# Extended entropy for heat pulses: limits, scaling and crossovers

A rigid, isotropic conductor has energy density $u$, temperature $T$ and heat flux $\mathbf q$. Energy conservation reads $u_t=-\nabla\cdot\mathbf q$, with a subscript $t$ for the time derivative. The flux obeys

$$\tau\,\mathbf q_t+\mathbf q-\ell^2\nabla^2\mathbf q=\Lambda\,\nabla\frac1T,\qquad \Lambda=\kappa T_0^2 .$$

Here $\kappa>0$, $\tau>0$ and $\ell\ge0$ are constants and $T_0$ is the reference temperature. To first order in $T-T_0$ the right side is $-\kappa\nabla T$. The law is then Cattaneo's for $\ell=0$, and the Laplacian form of the Guyer-Krumhansl law for $\ell>0$.

## 1. Let dimensions guess the entropy

**Predict.** The entropy density is to gain a term built from $q,\kappa,\tau,T_0$. Which powers can occur?

Write the term as $q^a\kappa^b\tau^cT_0^d$ and match J m⁻³ K⁻¹:

- energy: $a+b=1$
- length: $-2a-b=-3$
- time: $-a-b+c=0$
- temperature: $-b+d=-1$

The solution is $a=2$, $b=-1$, $c=1$, $d=-2$. The term is a pure number times $\tau q^2/(\kappa T_0^2)=\tau q^2/\Lambda$. The entropy balance must supply the number.

## 2. Let the balance fix the factor

With $ds_{eq}=du/T$, energy conservation gives

$$\partial_t s_{eq}+\nabla\cdot\frac{\mathbf q}{T}=\mathbf q\cdot\nabla\frac1T=\frac{q^2+\tau\,\mathbf q\cdot\mathbf q_t-\ell^2\,\mathbf q\cdot\nabla^2\mathbf q}{\Lambda}.$$

Call the right side $\sigma_{eq}$. Its first term is a square; the other two have no fixed sign.

**Predict.** Which change of $s$ removes the $\tau$ term, and what can be done with the Laplacian?

Since $\mathbf q\cdot\mathbf q_t=\partial_t(q^2/2)$, the choice is

$$s=s_{eq}-\frac{\tau q^2}{2\Lambda}.$$

For the Laplacian, use $\mathbf q\cdot\nabla^2\mathbf q=\nabla^2(q^2/2)-\nabla\mathbf q:\nabla\mathbf q$, where $\nabla\mathbf q:\nabla\mathbf q=\sum_{ij}(\partial_jq_i)^2$. The divergence moves into the entropy flux:

$$\mathbf J_s=\frac{\mathbf q}{T}+\frac{\ell^2}{2\Lambda}\nabla q^2,\qquad
\sigma=\partial_ts+\nabla\cdot\mathbf J_s=\frac{q^2+\ell^2\,\nabla\mathbf q:\nabla\mathbf q}{\Lambda}\ge0 .$$

If the flux law also contains $-2\ell^2\nabla(\nabla\cdot\mathbf q)$ on its left side, the same step adds $2\ell^2\mathbf q(\nabla\cdot\mathbf q)/\Lambda$ to $\mathbf J_s$ and $2\ell^2(\nabla\cdot\mathbf q)^2/\Lambda$ to $\sigma$. In one dimension this replaces $\ell^2$ by $3\ell^2$. The sections below keep the Laplacian form.

## 3. A model for bismuth at 3 K

The model needs a heat capacity. Compiled values for bismuth (A7) are $a=$ 4.533 Å and $c=$ 11.796 Å in the hexagonal setting (Cucka-Barrett, listed by Arnaud 2016), and $C_{33}=$ 38.1 GPa and $C_{44}=$ 11.3 GPa at 301 K (Elastic Constants of Bismuth, J. Appl. Phys.).

The hexagonal A7 cell holds six atoms of mass 208.98 amu in the volume $\sqrt3a^2c/2$, so the density is $\rho=$ 9920 kg/m³. Along the trigonal axis the sound speeds are $v_L=\sqrt{C_{33}/\rho}=$ 1960 m/s and, for two transverse branches, $v_T=\sqrt{C_{44}/\rho}=$ 1070 m/s.

The model assumes that these elastic constants also hold at 3 K, that the three branches are isotropic and linear, and that the frequency integral may run to infinity. The heat capacity per volume is then

$$C=\frac{2\pi^2k_B^4T_0^3}{15\hbar^3}\left(\frac1{v_L^3}+\frac2{v_T^3}\right),$$

which gives 1960 J/(m³ K). The transport parameters are assumed: $\kappa=$ 800 W/(m K), $\tau=$ 1000 ns and $\ell=$ 0.1 mm. The flux amplitude is set to $q_0=$ 1 W/cm².

Two scales follow: a speed $c_2=\sqrt{\kappa/(C\tau)}=$ 639 m/s and a length $L=c_2\tau=$ 0.639 mm. With a frequency $\omega$, a wavenumber $k$ and the amplitude $q_0$, the scaling can be organised by

$$W=\omega\tau,\qquad k\ell,\qquad \ell/L,\qquad Q=\frac{q_0}{Cc_2T_0}.$$

## 4. Slow and fast driving: the group $W$

Set $\ell=0$ and let the flux at the surface of a half-space alternate as $q=q_0\cos\theta$ with $\theta=\omega t$. Then

$$\frac{\Lambda\sigma_{eq}}{q_0^2}=\cos^2\theta-W\cos\theta\sin\theta .$$

**Predict.** Is there a threshold in $W$ below which $\sigma_{eq}$ stays non-negative?

There is none for $W>0$. The expression is negative for $\arctan(1/W)<\theta<\pi/2$, and this repeats with period $\pi$. The negative fraction $f$ of the cycle and the lowest value $m$ of $\Lambda\sigma_{eq}/q_0^2$ are

$$f=\frac{\arctan W}{\pi},\qquad m=\frac{1-\sqrt{1+W^2}}2 .$$

| Regime | $f$ | $m$ |
|---|---|---|
| $W\ll1$ | $W/\pi-W^3/(3\pi)$ | $-W^2/4+W^4/16$ |
| $W\gg1$ | $1/2-1/(\pi W)$ | $-W/2+1/2-1/(4W)$ |

The leading forms of $f$ meet at $W=\pi/2$, and those of $m$ at $W=2$. A third marker is $W=1$, where the amplitude $W/2$ of the reversible term equals the cycle mean $1/2$ of the dissipative term. In the model this lies at a period $2\pi\tau=$ 6280 ns.

| Period (ns) | $W$ | $f$ | $m$ |
|---|---|---|---|
| 100000 | 0.0628 | 0.0200 | −9.86 × 10⁻⁴ |
| 10000 | 0.628 | 0.179 | −0.0905 |
| 1000 | 6.28 | 0.450 | −2.68 |

The unit of production is $q_0^2/\Lambda=$ 1.39 × 10⁴ W/(m³ K).

**Predict.** Does the extended entropy change the production averaged over a cycle?

It does not. For $\ell=0$, $\sigma_{eq}-\sigma=\partial_t(\tau q^2/2\Lambda)$ is the derivative of a periodic function. Both averages are $q_0^2/(2\Lambda)$; the extension changes when entropy is produced within the cycle.

## 5. Long and short wavelengths: the group $k\ell$

Now let $\ell>0$ and take, at one instant, the profile $q=q_0\cos kx$ along $x$. Averaging over a wavelength gives

$$\langle\sigma\rangle=\frac{q_0^2}{2\Lambda}\,(1+k^2\ell^2).$$

For $k\ell\ll1$ the leading correction to the Cattaneo result is the relative amount $k^2\ell^2$. For $k\ell\gg1$ the gradient term leads, and the flux term corrects it by the relative amount $1/(k\ell)^2$. The two are equal at $k\ell=1$, a wavelength $2\pi\ell=$ 0.628 mm.

**Predict.** What are $\sigma_{eq}$ and $\sigma$ at a node, where $q=0$?

There $\sigma_{eq}=\mathbf q\cdot\nabla(1/T)=0$, but $\sigma=k^2\ell^2q_0^2/\Lambda$. The extra entropy flux accounts for the difference: its divergence at the node has this same value.

The amplitude of that extra flux is $k\ell^2q_0^2/(2\Lambda)$. Divided by $q_0/T_0$, it is $k\ell^2q_0/(2\kappa T_0)$, which at $k\ell=1$ equals 2.08 × 10⁻⁴ in the model. This ratio is linear in the flux amplitude, whereas the relative weight $k^2\ell^2$ in the production does not depend on it.

## 6. Which pulses oscillate: the group $\ell/L$

Linearise about $T_0$ and let $T-T_0$ and $q$ vary as $e^{ikx+\lambda t}$. Energy conservation and the flux law give

$$\tau\lambda^2+(1+k^2\ell^2)\lambda+\frac{\kappa k^2}{C}=0 .$$

**Predict.** The gradient term grows with $k$. Can a component be too short to oscillate?

It can. Oscillation requires a negative discriminant, hence $1+k^2\ell^2<2kL$. For $0<\ell<L$ this is the window $k_-<k<k_+$ with

$$k_\pm=\frac{L\pm\sqrt{L^2-\ell^2}}{\ell^2},\qquad k_-k_+=\frac1{\ell^2}.$$

The entropy crossover $k\ell=1$ is thus the geometric mean of the window's edges. For $\ell\ll L$,

$$k_-\simeq\frac1{2L}\left(1+\frac{\ell^2}{4L^2}\right),\qquad k_+\simeq\frac{2L}{\ell^2}\left(1-\frac{\ell^2}{4L^2}\right).$$

As $\ell\to0$ the upper edge goes to infinity. At $\ell=L$ the window closes, and for $\ell>L$ every component relaxes without oscillation. The model has $\ell/L=$ 0.156, and its window runs from a wavelength of 0.0494 mm to one of 7.99 mm.

The two edges of the oscillation window are compared with the entropy crossover $k\ell=1$ in the plot of $kL$ against $\ell/L$, where the vertical line marks the model's ratio of 0.156. Components between the edges oscillate, and those outside relax. On the logarithmic scale the crossover runs midway between the edges, and all three curves meet at $\ell=L$, where the window closes.

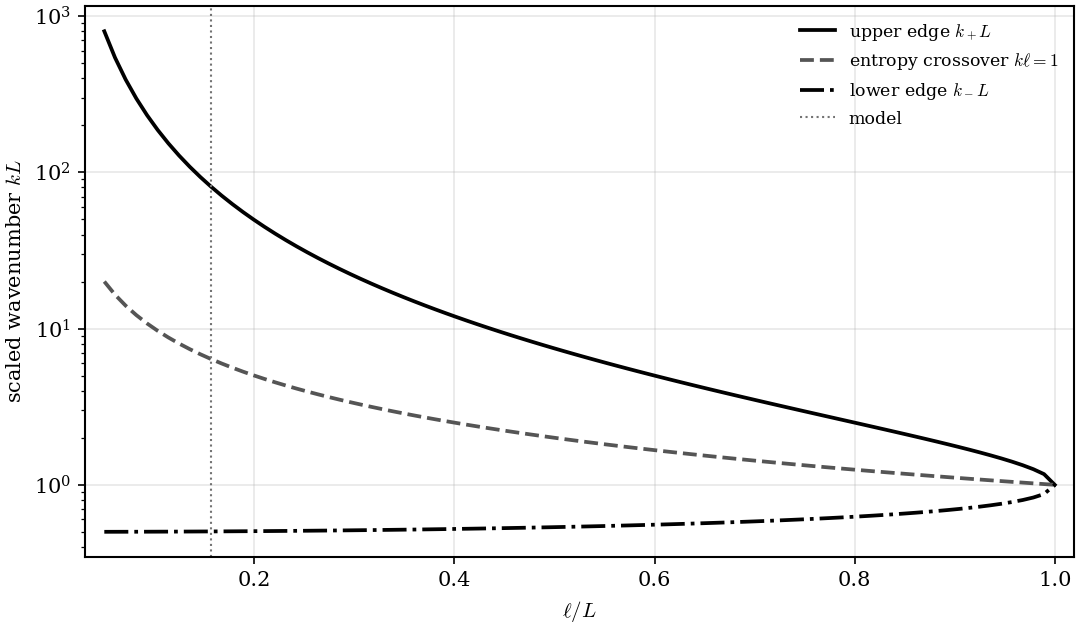

## 7. Weak and strong flux: the group $Q$

For a small energy deviation $\delta u$, $\partial^2s_{eq}/\partial u^2=-1/(CT_0^2)$. With $\tau/\kappa=1/(Cc_2^2)$, the second-order part of the extended entropy is

$$\delta^2s=-\frac{1}{2CT_0^2}\left(\delta u^2+\frac{q^2}{c_2^2}\right).$$

It is negative for every non-zero pair $(\delta u,q)$, so equilibrium is a local maximum at fixed total energy. The two parts are equal when $|q|=c_2|\delta u|$.

**Predict.** How does the flux part scale when the amplitude is doubled?

At $q=q_0$ it equals $-CQ^2/2$, so it grows fourfold. The model has $Q=$ 0.00266. At $Q=1$, which is a flux of 375 W/cm², the energy deviation $q_0/c_2$ reaches $CT_0$, and the expansion has lost its small parameter.

## 8. When the coefficient itself changes

So far $\Lambda$ was constant. Suppose instead that $\tau\mathbf q_t+\mathbf q=-\kappa\nabla T$ holds with constant $\kappa$ and $\tau$, and that the entropy term is $-\tau q^2/(2\kappa T^2)$ with the local $T$.

**Predict.** Is the production still $q^2/(\kappa T^2)$?

The time derivative now also acts on $1/T^2$:

$$\sigma=\frac{q^2}{\kappa T^2}\left(1+\frac{\tau T_t}{T}\right).$$

Where $q\ne0$, this is negative if the material cools faster than $T/\tau$, which is 3.00 × 10⁶ K/s at $T_0$. The simple form is therefore the leading one for $|\tau T_t/T|\ll1$.

To estimate the correction, return to the half-space of Section 4. The linear equations for $e^{i(kx-\omega t)}$ give $k^2L^2=iW(1-iW)$, and energy conservation gives $|T_t|=|k|q_0/C$ for the amplitude at the surface. Hence

$$\left|\frac{\tau T_t}{T_0}\right|=Q\,(W^2+W^4)^{1/4}.$$

This grows as $Q\sqrt W$ for $W\ll1$ and as $QW$ for $W\gg1$; the two forms meet at $W=1$. At the shortest period of the table it is 0.0168. This is below one, so in this linear estimate the production does not become negative.

## 9. Map of the crossovers

| Comparison | Crossover | Model value |
|---|---|---|
| reversible and dissipative terms in $\sigma_{eq}$ | $\omega\tau=1$ | period 6280 ns |
| gradient and flux terms in $\sigma$ | $k\ell=1$ | wavelength 0.628 mm |
| relaxing and oscillating, long waves | $k=k_-$ | wavelength 7.99 mm |
| oscillating and relaxing, short waves | $k=k_+$ | wavelength 0.0494 mm |
| weak and strong flux | $Q=1$ | flux 375 W/cm² |

**Check yourself.** Double $\tau$ at fixed $\kappa$, $C$, $\ell$, $T_0$ and $q_0$. What happens to $c_2$, $L$, $Q$ and the entropy term?

The speed $c_2$ falls by $\sqrt2$, while $L$ and $Q$ rise by $\sqrt2$. The entropy term $-CQ^2/2$ doubles, as $-\tau q_0^2/(2\Lambda)$ requires.